# Choosing an oxide thickness from flat-band curves

Suppose you need an aluminium-oxide gate insulator on n-type InP whose flat-band voltage $V_{FB}$ barely responds to small errors in oxide thickness $t$. The requirement is a change of no more than 10 mV per nm. The figure compares two model oxides with the same positive sheet charge at the semiconductor interface and negative charge in the volume. In one the volume density is uniform; in the other it decays with distance from the semiconductor. Growing a thicker oxide adds material at the gate side and leaves the existing charge as it was.

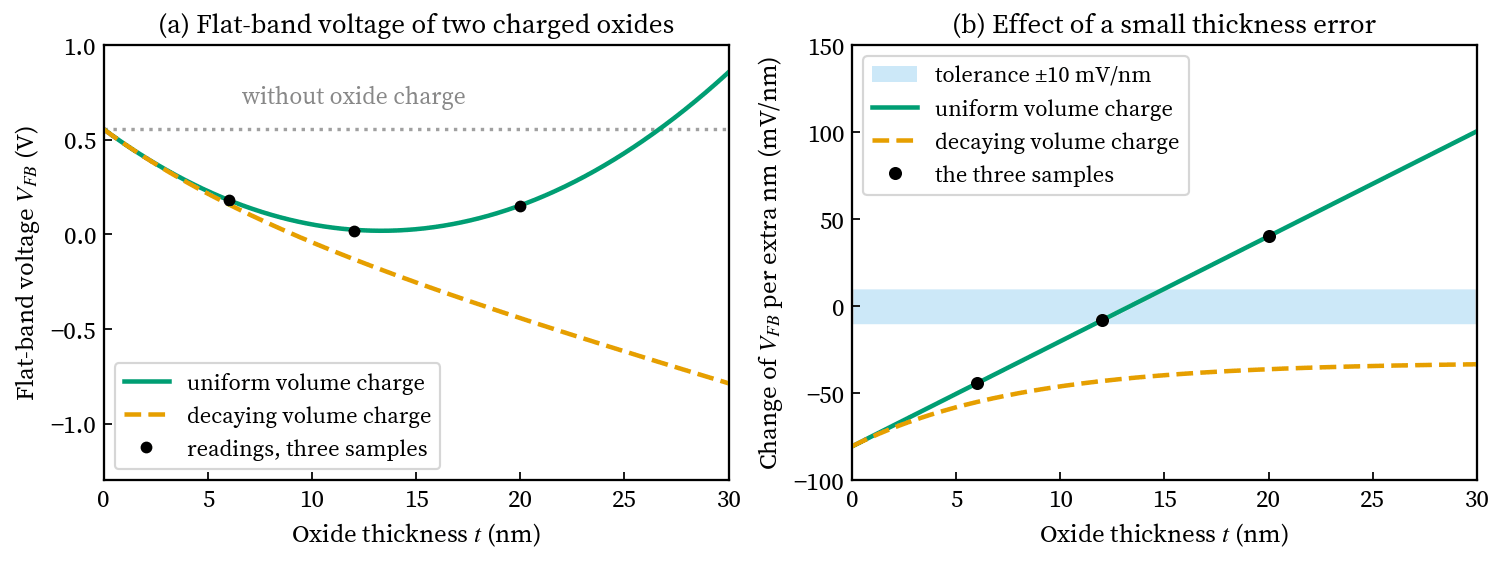

## 1. Read panel (b) as a charge balance

The slope of $V_{FB}$ measures the net charge in the whole oxide:

$$\frac{dV_{FB}}{dt}=-\frac{qN(t)}{\varepsilon},$$

where $N(t)$ is the net number of positive charges per area, $q$ the elementary charge and $\varepsilon$ the oxide permittivity. Here $10^{12}$ cm⁻² corresponds to 20 mV/nm. The blue band therefore has a second meaning: it admits oxides with a net charge below about $5\times10^{11}$ cm⁻², of either sign.

At the left edge only the interface sheet counts. Both curves start near −80 mV/nm, which gives $4\times10^{12}$ cm⁻². From there, the steepness of each curve shows how much negative charge the next nanometre adds.

## 2. Find the window and aim for its middle

Follow the teal line through the band. It rises by about 180 mV/nm over 30 nm, or 6 mV/nm for each nanometre, so the 20 mV/nm band gives a window about 3.3 nm wide. Read its two edges on the thickness axis.

The 12 nm sample qualifies, but with only about 2 mV/nm to spare. An oxide 0.4 nm thinner would fail. The better target is the zero crossing, at about 13.3 nm, the same thickness as the minimum in panel (a). There, a 1 nm error in either direction raises $V_{FB}$ by only $\tfrac12\times6\times1^2=3$ mV.

## 3. Check the voltage you are accepting

In panel (a), compare the teal minimum with the dotted line. The oxide is neutral overall at this thickness, yet $V_{FB}$ is more than half a volt below its charge-free value. The positive sheet lies farther from the gate than the negative volume charge does, so it has more leverage.

If you instead require the charge-free voltage, follow the teal curve to its second meeting with the dotted line, then read the slope at that thickness in panel (b). The voltage is restored, but the thickness sensitivity is as large as at the left edge, with the opposite sign.

## 4. Test the choice against charge variation

Extra interface charge moves a curve in panel (b) rigidly downwards. For $10^{11}$ cm⁻² the step is 2 mV/nm, which shifts the teal zero crossing by only a third of a nanometre. The window survives.

The voltage responds too. The same extra charge lowers $V_{FB}$ by 2 mV for every nanometre of oxide, or about 27 mV at the minimum. A charge change of only about $10^{10}$ cm⁻² therefore matters as much there as a 1 nm thickness error. Use this equivalence to decide which to tighten: if your growth holds 1 nm but your interface charge varies by more than $10^{10}$ cm⁻², work on the charge first.

## 5. Confirm which curve applies

The dashed curve never reaches the band. It levels off because the added oxide carries ever less negative charge, leaving about $1.6\times10^{12}$ cm⁻² of the positive sheet uncompensated. For that oxide, thickness is the wrong setting to adjust. Lowering the interface charge by $1.2\times10^{12}$ cm⁻² would lift the curve by 24 mV/nm, enough to bring its right-hand end into the band.

To tell the two oxides apart, use panel (a). At 6 nm the curves differ by only about 0.02 V; at 20 nm the gap is unmistakable, and the black reading sits on the teal curve. These readings are synthetic, taken from a numerical Poisson solution with the uniform charge and rounded to 0.01 V. The dots in panel (b) are slopes calculated from the model at the same thicknesses.

With real samples, include a fourth thickness before fixing the design: a parabola passes through any three readings, whether or not the volume charge is uniform.